# Choosing the width of a compensation charge

**The need.** In a projector augmented-wave (PAW) calculation, the sharp electron density near nucleus A is handled separately from the plane waves. What the smooth density lacks there is $n^1-\tilde n^1$, the all-electron minus the smooth one-centre density. A compensation density $\hat n$ with radial shape $r^2e^{-br^2}$ must replace it for the neighbours.

Choose $b$ from 1.5, 3 and 6 bohr$^{-2}$. The potential of $\hat n$ must join the black curve before half the distance to ion B. Among the values that pass, take the one needing the fewest plane waves.

The curves show the quadrupole potential from one p–p pair in a model crystal, along the p orbital's axis.

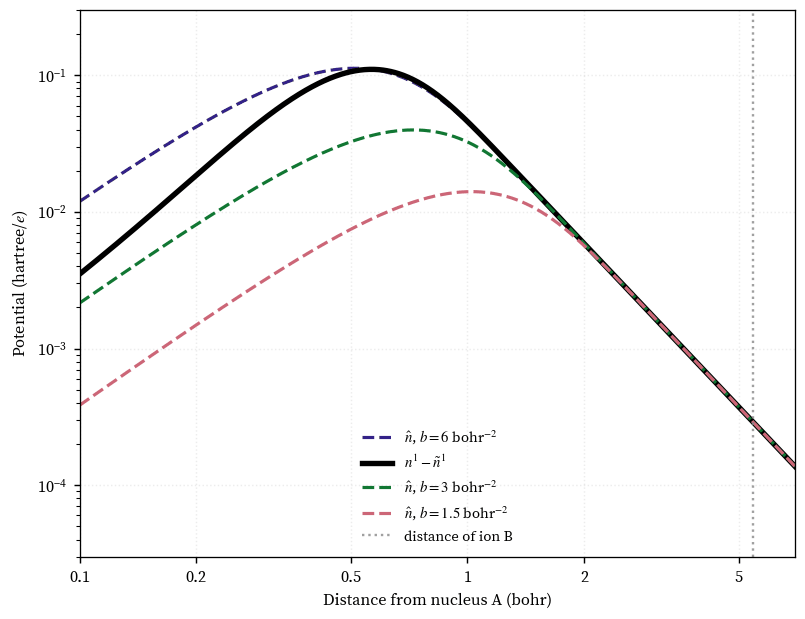

**The choice.** The dotted line stands at 5.4 bohr, so the limit is 2.7 bohr. All three dashed curves pass. The salmon one joins last, at about 2.2 bohr, which leaves a margin of 0.5 bohr.

The Fourier transform of $\hat n$ reaches out to wave vectors proportional to $\sqrt b$, so the number of plane waves it needs grows as $b^{3/2}$. Going from 6 to 1.5 therefore saves a factor of $4^{3/2}=8$ for this charge. Choose $b=1.5$ bohr$^{-2}$.

How much softer could it be? The joining distance scales as $1/\sqrt b$, so the limit is reached at $b\approx1.5\,(2.2/2.7)^2\approx1.0$ bohr$^{-2}$.

**Why the difference vanishes outside.** Beyond a charge cloud, its quadrupole potential is the quadrupole moment times $1/r^3$, whatever the radial shape. All four densities have the same moment. Test this on the merged line: between 2 and 5 bohr it should fall by $2.5^3\approx16$. Read both ends and divide.

Near A the salmon curve lies far below the black one, yet this does no harm. The one-centre term subtracts the same $\hat n$ that the plane waves add, so the field gradient at A keeps its value when $b$ changes within the limit.